The doubly stretched 9j symbol as a Clebsch–Gordan coefficient

Conventions. Put ħ = 1. The Clebsch–Gordan coefficients ⟨a,α; b,β | c,γ⟩ are real and follow the Condon–Shortley phases: the matrix elements of J₊ and J₋ are non-negative, and ⟨a,a; b,c−a | c,c⟩ > 0. The 9j symbol, written row by row, is defined by the overlap of two ways of coupling four angular momenta a, b, d, e to a total j:

R = ⟨(ab)c, (de)f; j,m | (ad)g, (be)h; j,m⟩
  = √[(2c+1)(2f+1)(2g+1)(2h+1)] {a b c; d e f; g h j}.   (1)

This overlap is real and independent of m. Each row and each column is taken to obey the triangle rule with an integer sum. The symbol is called doubly stretched when g = a+d and h = b+e. C(n,k) denotes a binomial coefficient.

Problem 1. How two bosons make a multiplet

Represent the creation operators of two Schwinger bosons by multiplication with x and y, and their annihilation operators by ∂/∂x and ∂/∂y. Find the states |j,m⟩, and express the state k steps below the top of a multiplet through the top state.

Solution.

▸ The scalar product. The vacuum is the constant 1, with norm 1. Since x is adjoint to ∂/∂x and y to ∂/∂y, distinct monomials are orthogonal, and x^r y^s has the squared norm r! s!.

▸ The states. The operators J₊ = x ∂/∂y, J₋ = y ∂/∂x and J_z = (x ∂/∂x − y ∂/∂y)/2 obey the angular momentum commutation rules and preserve the degree of a polynomial. The normalised monomials of degree 2j are

|j,m⟩ = x^(j+m) y^(j−m) / √[(j+m)! (j−m)!].   (2)

Differentiation gives J₋|j,m⟩ = √[(j+m)(j−m+1)] |j,m−1⟩, so the phases are the required ones.

▸ The ladder. Multiplying k such factors, starting from m = j, gives

|j,j−k⟩ = √[(2j−k)! / ((2j)! k!)] J₋^k |j,j⟩.   (3)

Problem 2. Where the factorial (a+b+c+1)! comes from

Give a the variables z₁ = (x₁,y₁) and b the variables z₂ = (x₂,y₂). Write Ψ[ab,c,γ](z₁,z₂) for the polynomial of the coupled state with total c and projection γ. Find the top state γ = c with its norm and sign.

Solution.

▸ The building block. The total operators are sums of those for z₁ and z₂. All three annihilate w = x₁y₂ − x₂y₁. Being first-order derivatives, they treat any power of w as a constant factor.

▸ The exponents. Put

n = a+b−c,  p = a−b+c,  q = b−a+c,

which are non-negative integers by the triangle rule. The polynomial P = w^n x₁^p x₂^q has degree 2a in z₁ and 2b in z₂. It is annihilated by J₊ and has J_z = (p+q)/2 = c. Because c occurs once in the coupling of a and b, P is proportional to the top state.

▸ The norm. The binomial theorem, with k running from 0 to n, gives

P = Σₖ (−1)^k C(n,k) x₁^(p+n−k) y₁^k x₂^(q+k) y₂^(n−k).

The terms are orthogonal, so

‖P‖² = Σₖ C(n,k)² (p+n−k)! k! (q+k)! (n−k)!
     = (n!)² p! q! Σₖ C(p+n−k,p) C(q+k,q).

The last sum is the coefficient of t^n in the product of (1−t)^(−p−1) and (1−t)^(−q−1), which is C(p+q+n+1,n). With p+q = 2c and p+q+n = a+b+c,

Ψ[ab,c,c] = N w^n x₁^p x₂^q,
N = √[(2c+1)! / ((a+b+c+1)! n! p! q!)].   (4)

▸ The sign. The term k = 0 is the one in which a has projection a. Its coefficient is positive, so the positive root N meets the phase convention. Coupling in the opposite order, b before a, replaces w by −w and multiplies the whole multiplet by (−1)^(a+b−c).

Problem 3. One point at which the whole multiplet is simple

Evaluate Ψ[ab,c,γ] at the point O given by z₁ = (1,0), z₂ = (0,1).

Solution.

▸ Which projection survives. At O a monomial vanishes if it contains y₁ or x₂. The one remaining monomial of the right degrees is x₁^(2a) y₂^(2b), which has J_z = a−b. Hence the value is zero unless γ = a−b.

▸ Its value. The projection a−b lies q steps below c. Apply (3) with k = q and J₋ = y₁ ∂/∂x₁ + y₂ ∂/∂x₂. The factor w^n passes through and equals 1 at O. In J₋^q (x₁^p x₂^q), any derivative acting on x₁ leaves a factor y₁, which vanishes at O. The surviving term has all q derivatives on x₂ and equals q!. Since 2c−q = p, the value is N q! √[p!/((2c)! q!)]. Inserting N cancels p! and q!:

Ψ[ab,c,γ](O) = T(a,b,c) for γ = a−b, and 0 otherwise,
T(a,b,c) = √[(2c+1) / ((a+b+c+1)! (a+b−c)!)].   (5)

T is positive for every allowed triad, so one may divide by it.

Problem 4. Why stretching means setting variables equal

Give d the variables z₃. Find what the substitution z₃ = z₁ does to the coupled states Ψ[ad,g′,M](z₁,z₃).

Solution.

▸ Below the stretched value. For g′ < a+d, the top state (4) contains a positive power of x₁y₃ − x₃y₁. Lowering keeps this factor, so every member of the multiplet vanishes at z₃ = z₁.

▸ At the stretched value. For g′ = g = a+d, the top state is x₁^(2a) x₃^(2d)/√[(2a)! (2d)!]. The substitution turns it into x₁^(2g)/√[(2a)! (2d)!], a multiple of the state |g,g⟩ of (2).

▸ The other projections. By the chain rule, lowering with the total J₋ and then substituting equals substituting and then lowering in z₁. The same multiple therefore holds for every M:

Ψ[ad,g,M](z₁,z₁) = √[(2g)! / ((2a)! (2d)!)] |g,M⟩.   (6)

The substitution thus projects onto the stretched multiplet, up to a known constant.

Problem 5. The 9j symbol without a sum

Give e the variables z₄. Use Problems 3 and 4 to evaluate (1) for g = a+d and h = b+e.

Solution.

▸ The starting identity. The first coupling scheme has the polynomial

Φ = Σ ⟨c,γ; f,φ | j,m⟩ Ψ[ab,c,γ](z₁,z₂) Ψ[de,f,φ](z₃,z₄),

summed over γ and φ. Expand Φ in the states |(ad)g′, (be)h′; j,m⟩. The coefficients are the overlaps (1). The variables commute, so regrouping the four factors brings no sign.

▸ Removing the sum over g′ and h′. Set z₃ = z₁ and z₄ = z₂. By Problem 4, every term of the expansion vanishes except g′ = g, h′ = h. By (6), that term becomes a multiple of the state in which g, carried by z₁, and h, carried by z₂, are coupled to j. Hence

R Ψ[gh,j,m](z₁,z₂) = K Σ ⟨c,γ; f,φ | j,m⟩ Ψ[ab,c,γ](z₁,z₂) Ψ[de,f,φ](z₁,z₂),   (7)

K = √[(2a)! (2b)! (2d)! (2e)! / ((2g)! (2h)!)].

▸ Removing the sum over γ and φ. Equation (7) is an identity between polynomials, so it holds at O. Choose m = g−h, which the triangle rule for g, h, j permits. By (5), the right side keeps the single term γ = a−b, φ = d−e:

R = K ⟨c,a−b; f,d−e | j,g−h⟩ T(a,b,c) T(d,e,f) / T(g,h,j).   (8)

▸ Collecting the factors. Divide by the root in (1). The factors 2c+1 and 2f+1 cancel against those in T. The factors 2g+1 and 2h+1 raise (2g)! and (2h)! to (2g+1)! and (2h+1)!. The result is

{a b c; d e f; a+d b+e j} = ⟨c,a−b; f,d−e | j,a+d−b−e⟩ √(U/V),   (9)

U = (2a)! (2b)! (2d)! (2e)! (a+b+d+e+j+1)! (a+b+d+e−j)!,

V = (2a+2d+1)! (2b+2e+1)! (a+b+c+1)! (a+b−c)! (d+e+f+1)! (d+e−f)! (2j+1).

It holds for integer and half-integer arguments that meet the triangle conditions stated at the outset.

▸ Reading the result. The projections in the coefficient are differences of the first two columns of the symbol, selected by the point O. Since U/V is positive, the symbol has the sign of this coefficient and shares its zeros. For example, {3/2 1 3/2; 1 2 2; 5/2 3 3/2} vanishes although all six triads are allowed, because ⟨3/2,1/2; 2,−1 | 3/2,−1/2⟩ = 0.

Problem 6. The stretched jj states of Ba 5d6p

Model barium in the configuration 5d6p as two electrons outside closed shells, with radial functions independent of j and no admixture of other configurations. Expand the jj states with j₁ = 5/2 for 5d and j₂ = 3/2 for 6p in LS states. Couple 5d before 6p, and orbit before spin.

Solution.

▸ Antisymmetry. First put electron 1 in 5d and electron 2 in 6p. Every such state is orthogonal to every state with the electrons exchanged. With P₁₂ the exchange operator, the map (1 − P₁₂)/√2 therefore preserves their scalar products. It also commutes with the total orbital and spin angular momenta, so the overlaps (1) are the amplitudes of the antisymmetric states as well.

▸ The dictionary. Take a = 2, b = 1, d = e = 1/2, c = L, f = S and j = J. Both electrons have j = l + 1/2, so g = 5/2 and h = 3/2 are stretched. The ranges are L = 1, 2, 3, then S = 0, 1, and J = 1, 2, 3, 4.

▸ The amplitude. Here K² = 1/15, and T(1/2,1/2,S)² = 1/2 for both values of S. Equation (8) gives

A(L,S,J) = ⟨L,1; S,0 | J,1⟩ √[(2L+1) (J+5)! (4−J)! / (30 (2J+1) (L+4)! (3−L)!)].   (10)

For S = 0 the coefficient is 1, with J = L. For S = 1 the standard spin-1 coefficients are

J = L+1:  √[L(L+2) / ((L+1)(2L+1))],
J = L:    1/√[L(L+1)],
J = L−1:  −√[(L−1)(L+1) / (L(2L+1))].

▸ The values. With LS states labelled by 2S+1, L and J:

J   state   amplitude A   weight A²
1   ¹P₁   0.7746   0.6000
1   ³P₁   0.5477   0.3000
1   ³D₁   -0.3162   0.1000
2   ¹D₂   0.6831   0.4667
2   ³P₂   0.6481   0.4200
2   ³D₂   0.2789   0.0778
2   ³F₂   -0.1886   0.0356
3   ¹F₃   0.5164   0.2667
3   ³D₃   0.8433   0.7111
3   ³F₃   0.1491   0.0222
4   ³F₄   1.0000   1.0000

The weights add to 1 for each J. The two negative amplitudes are those with J = L−1.

▸ The order of coupling. By Problem 2, coupling spin before orbit leaves each stretched one-electron state unchanged. Coupling S before L multiplies an amplitude by (−1)^(L+S−J).

Problem 7. What the weights say about these barium states

Find the singlet weight and the Landé factor of each state of Problem 6, and confirm both without a 9j symbol. Define the Landé factor g_J by ⟨L_z + g_s S_z⟩ = g_J M, where M is the projection of J, with an assumed spin factor g_s = 2.

Solution.

▸ Singlet weight from (10). Put S = 0 and L = J, and abbreviate X = J(J+1). The factorials cancel to

W = (J+5)(4−J)/30 = (20 − X)/30.   (11)

This also covers J = 4, where no singlet exists and W = 0.

▸ Singlet weight from the projection theorem. The spin operators do not change the shell of an electron, so expectation values may be taken with electron 1 in 5d. Within a multiplet j = l + 1/2, the scalar product of the spin with the electron's total angular momentum is (j+1)/2. The spin therefore acts as that vector times 1/(2j), which means s₁ → j₁/5 and s₂ → j₂/3. The singlet projector is 1/4 − s₁·s₂, and j₁·j₂ = (X − 35/4 − 15/4)/2. Thus W = 1/4 − (X − 25/2)/30, which is (11).

▸ Landé factor from the weights. Write g_J = 1 + (g_s − 1)σ, with ⟨S_z⟩ = σM. Since S_z commutes with L² and S², there are no cross terms between different LS states, and

σ = Σ A(L,S,J)² [X + S(S+1) − L(L+1)]/(2X),   (12)

summed over L and S.

▸ Landé factor from the jj side. The projection theorem gives the z components of j₁ and j₂ the expectation values M(X+5)/(2X) and M(X−5)/(2X). Weighting them with 1/5 and 1/3 gives

σ = 4/15 − 1/(3X),   (13)

which agrees with (12) for all four values of J. The pure jj states of the 5d6p model therefore have

J   singlet weight W   Landé factor g_J
1   0.6000   1.1000
2   0.4667   1.2111
3   0.2667   1.2389
4   0   1.2500

The singlet weight W falls ever more steeply, from 0.60 at J = 1 to zero at J = 4, while σ, which equals g_J − 1 for g_s = 2, rises from 0.10 and flattens to reach 0.25. The curves are the projection-theorem results (11) and (13) for j₁ = 5/2 and j₂ = 3/2, drawn for continuous J although only integer J are states. The points come from the amplitudes (10), through the sum (12) in the case of σ, and lie on the curves.

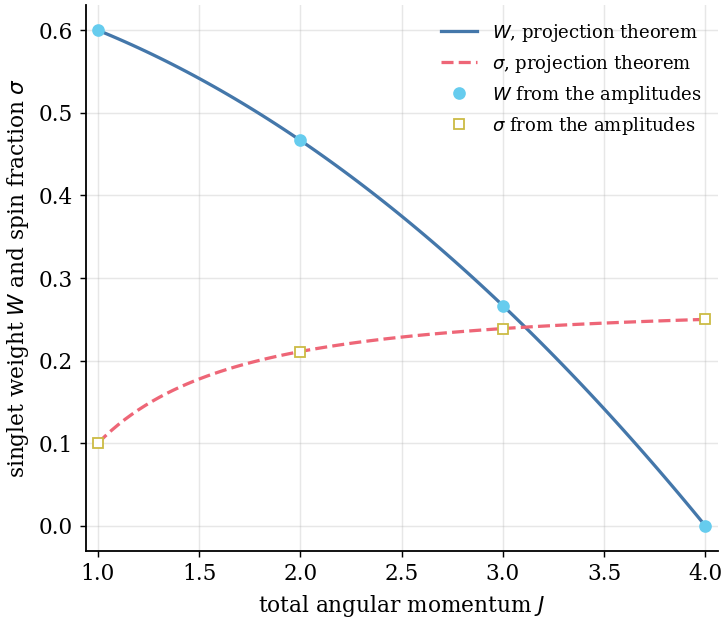

